\section*{Steady-state potential of the floating p-layer in a normally-off gallium nitride gate}

\subsection*{Statement}

A p-type gallium nitride layer lies between a metal gate and the electron channel of a transistor. The metal and the p-layer form a leaky Schottky contact. The p-layer and the channel form the gate diode, also called the lower junction. Apart from the gate metal, no electrode touches the p-layer, so its potential $V_p$ is set by the two junction currents. With the gate at $V_G$, and both potentials measured from the channel, let the current densities of the contact and of the diode be
\begin{equation}
J_S=G\,(V_G-V_p),\qquad
J_D=J_0\left[\exp\!\left(\frac{V_p}{V_n}\right)-1\right],\qquad
V_n=\frac{n k T}{q}.
\label{laws}
\end{equation}
Here $G$ is the leakage conductance per area, $J_0$ the saturation current density, $n$ the ideality factor, $k$ the Boltzmann constant, $T$ the temperature and $q$ the elementary charge. For positive $G$, $J_0$ and $V_n$ there is one steady state, and its potential is
\begin{equation}
V_p=V_G+\frac{J_0}{G}-V_n W(z),\qquad
z=\frac{J_0}{G V_n}\exp\!\left(\frac{V_G+J_0/G}{V_n}\right),
\label{result}
\end{equation}
where $W(z)$ is the real solution of $W e^{W}=z$, the principal branch of the Lambert function. The steady gate current density and the response of the p-layer to the gate are
\begin{equation}
J=G V_n W(z)-J_0,\qquad
\frac{dV_p}{dV_G}=\frac{1}{1+W(z)}.
\label{corollary}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The channel is at the source potential, which is zero, and the drain is held at the same potential. $V_p$ is the hole quasi-Fermi potential in the p-layer, measured from the electron quasi-Fermi potential in the channel. It has one value throughout the layer. In equilibrium $V_G=V_p=0$.
\item Current is positive when it flows from the gate towards the channel. Both junctions have the same area, so current densities can be compared directly.
\item The Schottky contact and the lower junction are the two current paths of the p-layer. There is no lateral path out of it.
\item The laws (\ref{laws}) hold with $G$, $J_0$, $n$ and $T$ independent of the voltages.
\item In the steady state the charge stored in the p-layer is constant in time.
\end{enumerate}

For $V_G>V_p>0$ the metal is positive with respect to the p-layer, which is reverse bias for a Schottky contact on p-type material. The p-layer is positive with respect to the channel, which is forward bias for the lower junction. The same current therefore crosses one reverse-biased and one forward-biased junction.

\subsection*{Proof of the potential}

\paragraph{Current balance.}
Let $Q$ be the charge per area in the p-layer. Charge conservation gives
\begin{equation}
\frac{dQ}{dt}=J_S-J_D .
\label{charge}
\end{equation}
Recombination inside the layer removes one electron and one hole together and leaves $Q$ unchanged, so it adds no term. In the steady state the left side vanishes, and (\ref{laws}) gives
\begin{equation}
G\,(V_G-V_p)=J_0\left[\exp\!\left(\frac{V_p}{V_n}\right)-1\right].
\label{balance}
\end{equation}

\paragraph{One solution.}
Define the net charging current density
\begin{equation}
f(V)=G\,(V_G-V)-J_0\left[\exp\!\left(\frac{V}{V_n}\right)-1\right].
\label{net}
\end{equation}
Its derivative is
\begin{equation}
f'(V)=-G-\frac{J_0}{V_n}\exp\!\left(\frac{V}{V_n}\right)<0 .
\label{fprime}
\end{equation}
The function is continuous, tends to $+\infty$ as $V\to-\infty$ and tends to $-\infty$ as $V\to+\infty$. It therefore has a zero, and since it is strictly decreasing it has no second one. This zero is $V_p$.

\paragraph{Reduction to the Lambert equation.}
Collect the constant terms of (\ref{balance}) on the left and divide by $G$:
\begin{equation}
V_G+\frac{J_0}{G}-V_p=\frac{J_0}{G}\exp\!\left(\frac{V_p}{V_n}\right).
\label{collected}
\end{equation}
The left side suggests the dimensionless unknown
\begin{equation}
w=\frac{V_G+J_0/G-V_p}{V_n},
\qquad\mbox{so that}\qquad
V_p=V_G+\frac{J_0}{G}-V_n w .
\label{wdef}
\end{equation}
Insert this in (\ref{collected}) and divide by $V_n$:
\begin{equation}
w=\frac{J_0}{G V_n}
\exp\!\left(\frac{V_G+J_0/G}{V_n}\right)e^{-w}.
\label{winserted}
\end{equation}
Multiplication by $e^{w}$ gives
\begin{equation}
w\,e^{w}=z,
\label{lambert}
\end{equation}
with $z$ as in (\ref{result}).

\paragraph{Choice of branch.}
All factors of $z$ are positive, hence $z>0$. A real $w\le 0$ makes $w e^{w}\le 0$ and cannot solve (\ref{lambert}). For $w>0$ the derivative $(1+w)e^{w}$ is positive, and $w e^{w}$ rises from zero without bound. There is thus one real solution, it is positive, and it is $W(z)$ on the principal branch. Putting $w=W(z)$ in (\ref{wdef}) gives (\ref{result}).

\subsection*{Proof of the current and the gate response}

The steady current density follows from the Schottky law and (\ref{result}):
\begin{equation}
J=G\,(V_G-V_p)=G\left(V_n W-\frac{J_0}{G}\right)=G V_n W-J_0 .
\label{current}
\end{equation}
The diode law gives $J+J_0=J_0\exp(V_p/V_n)$. Together with (\ref{current}) this yields a second form of the potential,
\begin{equation}
V_p=V_n\ln\!\left(\frac{G V_n W}{J_0}\right).
\label{logform}
\end{equation}
The differential conductance per area of the lower junction is then
\begin{equation}
g_D=\frac{dJ_D}{dV_p}=\frac{J_0}{V_n}\exp\!\left(\frac{V_p}{V_n}\right)=G\,W .
\label{gd}
\end{equation}
The number $W$ is therefore the ratio of the diode conductance to the contact conductance. Differentiating (\ref{balance}) with respect to $V_G$ gives
\begin{equation}
G\left(1-\frac{dV_p}{dV_G}\right)=g_D\,\frac{dV_p}{dV_G},
\qquad
\frac{dV_p}{dV_G}=\frac{G}{G+g_D}=\frac{1}{1+W},
\label{slope}
\end{equation}
which completes the proof of (\ref{corollary}). A small change of gate voltage divides between the two junctions as it does between two series resistors.

The dependence on leakage follows in the same way. Differentiating (\ref{balance}) with respect to $G$ at fixed $V_G$ gives $(V_G-V_p)-G\,\partial V_p/\partial G=g_D\,\partial V_p/\partial G$, hence
\begin{equation}
\frac{\partial V_p}{\partial\ln G}=\frac{V_G-V_p}{1+W}.
\label{leakage}
\end{equation}
For $V_G>V_p$, a leakier Schottky contact raises the p-layer potential.

\subsection*{Bounds and regimes}

Let $V_G>0$. Then $f(0)=G V_G>0$ and $f(V_G)=-J_D(V_G)<0$, so the zero of $f$ satisfies
\begin{equation}
0<V_p<V_G .
\label{interval}
\end{equation}
Two sharper statements follow. Since $J_D$ increases with its argument, $G(V_G-V_p)=J_D(V_p)<J_D(V_G)$. Since $V_p>0$, also $J_D(V_p)=G(V_G-V_p)<G V_G$. Solving each inequality for $V_p$ gives
\begin{equation}
V_G-\frac{J_0}{G}\left[\exp\!\left(\frac{V_G}{V_n}\right)-1\right]
<V_p<
V_n\ln\!\left(1+\frac{G V_G}{J_0}\right).
\label{bounds}
\end{equation}
At fixed $V_G$, the lower bound and (\ref{interval}) force $V_p\to V_G$ as $G\to\infty$. The upper bound and (\ref{interval}) force $V_p\to0$ as $G\to0$. A strongly leaking contact ties the p-layer to the gate, and a tight contact leaves it tied to the channel.

At fixed $G$ the gate voltage selects the regime. As $V_G$ grows, $z$ and $W$ grow without bound, and by (\ref{slope}) the response $dV_p/dV_G$ falls towards zero. The two conductances are equal when $W=1$, that is, when $z=e$. Taking the logarithm of $z$ in (\ref{result}) gives the corresponding gate voltage
\begin{equation}
V_\times=V_n\left[1+\ln\!\left(\frac{G V_n}{J_0}\right)\right]-\frac{J_0}{G}.
\label{cross}
\end{equation}
Below $V_\times$ the p-layer takes more than half of a small gate-voltage step. Above $V_\times$ the Schottky contact takes more than half.

The gate voltage needed for a prescribed steady current density $J>0$ requires no Lambert function. The contact drops $J/G$ and the diode drops $V_n\ln(1+J/J_0)$, so
\begin{equation}
V_G(J)=\frac{J}{G}+V_n\ln\!\left(1+\frac{J}{J_0}\right).
\label{inverse}
\end{equation}
If strong hole injection is defined to begin at a junction current density $J_h$, its gate voltage in this model is $V_G(J_h)$. Since (\ref{inverse}) increases with $J$, every gate voltage below $V_G(J_h)$ gives $J<J_h$.

\subsection*{Stability of the steady state}

Add the premise that, at constant $V_G$, the charge $Q$ is a function of $V_p$ with a continuous differential capacitance per area $C=dQ/dV_p>0$. Write $V(t)$ for the potential during the transient and keep $V_p$ for its steady value. Equation (\ref{charge}) becomes
\begin{equation}
C(V)\,\frac{dV}{dt}=f(V).
\label{dynamic}
\end{equation}
By (\ref{fprime}), $f$ is positive below $V_p$ and negative above it. A potential that starts below $V_p$ rises, and one that starts above $V_p$ falls. In both cases the motion is monotonic and bounded by $V_p$, so it has a limit. At a limit other than $V_p$ the rate $f/C$ would be nonzero, and the potential would move past that limit. Hence $V(t)\to V_p$ from every starting value.

Near the steady state, (\ref{fprime}) and (\ref{gd}) give $f'(V_p)=-G(1+W)$. To first order the deviation decays exponentially with the time constant
\begin{equation}
\tau=\frac{C(V_p)}{G\,(1+W)} .
\label{tau}
\end{equation}

\subsection*{Evaluation for large arguments}

The exponential in $z$ can exceed the number range of a computer. The logarithm of (\ref{lambert}) avoids this:
\begin{equation}
w+\ln w=y,\qquad
y=\ln\!\left(\frac{J_0}{G V_n}\right)+\frac{V_G+J_0/G}{V_n}.
\label{logeq}
\end{equation}
The derivative of the left side is $1+1/w$, so Newton's method reads
\begin{equation}
w_{k+1}=w_k-\frac{w_k+\ln w_k-y}{1+1/w_k}
=\frac{w_k\,(1+y-\ln w_k)}{1+w_k}.
\label{newton}
\end{equation}
Start with $w_0=1$ if $y\ge1$ and with $w_0=e^{y-1}$ if $y<1$. In both cases $w_0+\ln w_0\le y$, so $w_0$ does not exceed the root. The left side of (\ref{logeq}) is increasing and concave, so its tangent lies on or above it and reaches the value $y$ no later than the curve does. The iterates therefore rise and stay at or below the root. Their limit is a fixed point of (\ref{newton}), which is the root itself.

\subsection*{Numerical illustration}

Consider a model gate at $V_G=$ 2 V and $T=$ 300 K. The assumed parameters are an ideality factor $n=$ 2, a saturation current density $J_0=$ 10⁻²⁰ A\,cm$^{-2}$ and a leakage conductance $G=$ 10⁻⁴ A\,V$^{-1}$\,cm$^{-2}$. Strong hole injection is assumed to begin at $J_h=$ 2 × 10⁻⁴ A\,cm$^{-2}$. The results belong to this model.

First, (\ref{inverse}) places the onset of strong hole injection at a gate voltage of 3.94 V. The chosen bias lies 1.94 V below it.

Next, the thermal scale is $V_n=$ 51.7 mV. Equation (\ref{result}) then gives $z=$ 122 and $W(z)=$ 3.54. The potential of the p-layer is
\begin{center}
$V_p=$ 1.817 V.
\end{center}
The Schottky contact carries the remaining 183 mV in reverse bias. The steady current density is 1.83 × 10⁻⁵ A\,cm$^{-2}$, which is below $J_h$.

The p-layer potential first follows the gate and then bends over to a much slower rise, at a higher gate voltage for a leakier contact. The curves show $V_p$ from (\ref{result}) against $V_G$ for three leakage conductances, with $T=$ 300 K, $n=$ 2 and $J_0=$ 10⁻²⁰ A\,cm$^{-2}$ held fixed. The vertical line marks the crossover voltage (\ref{cross}) for $G=$ 10⁻⁴ A\,V$^{-1}$\,cm$^{-2}$, where the slope of the corresponding curve has fallen to one half.

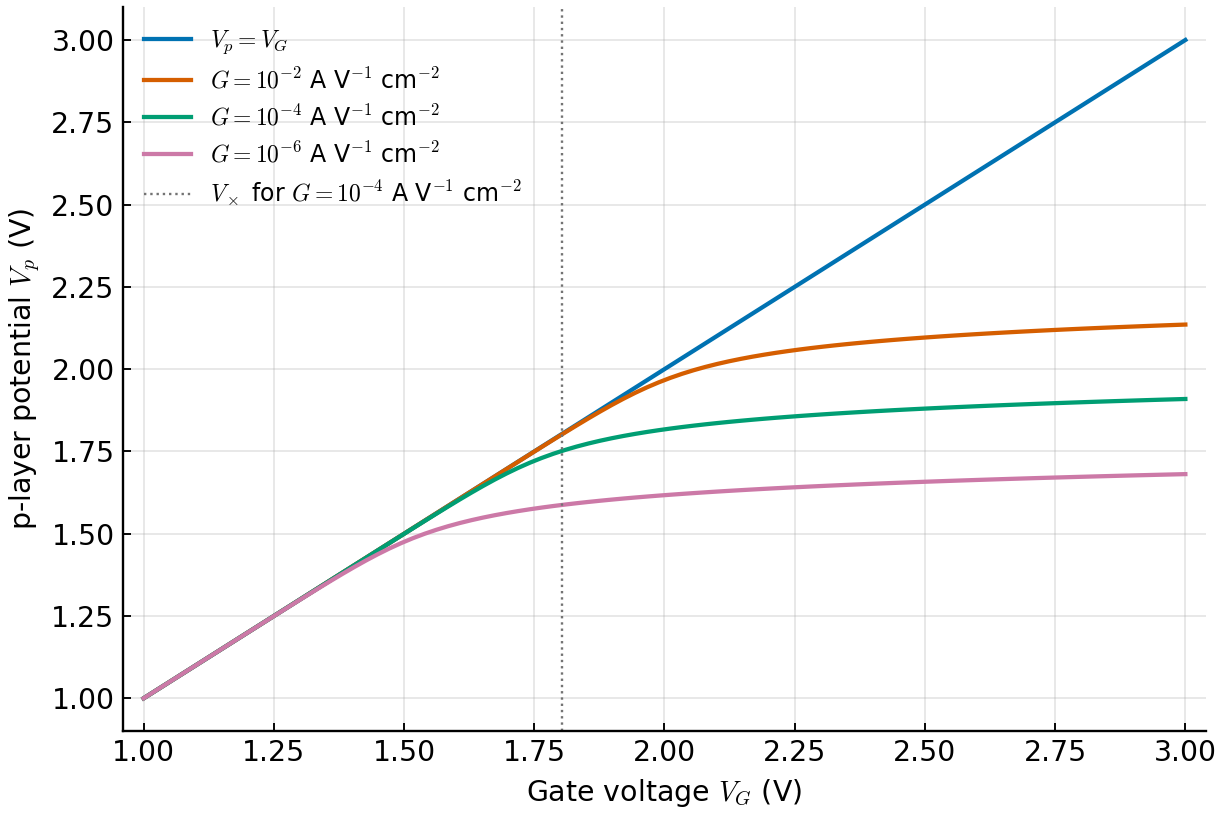

The crossover voltage (\ref{cross}) is 1.80 V. The bias exceeds it, so the contact takes the larger part of a small gate-voltage step. By (\ref{slope}), the p-layer follows with $dV_p/dV_G=$ 0.220.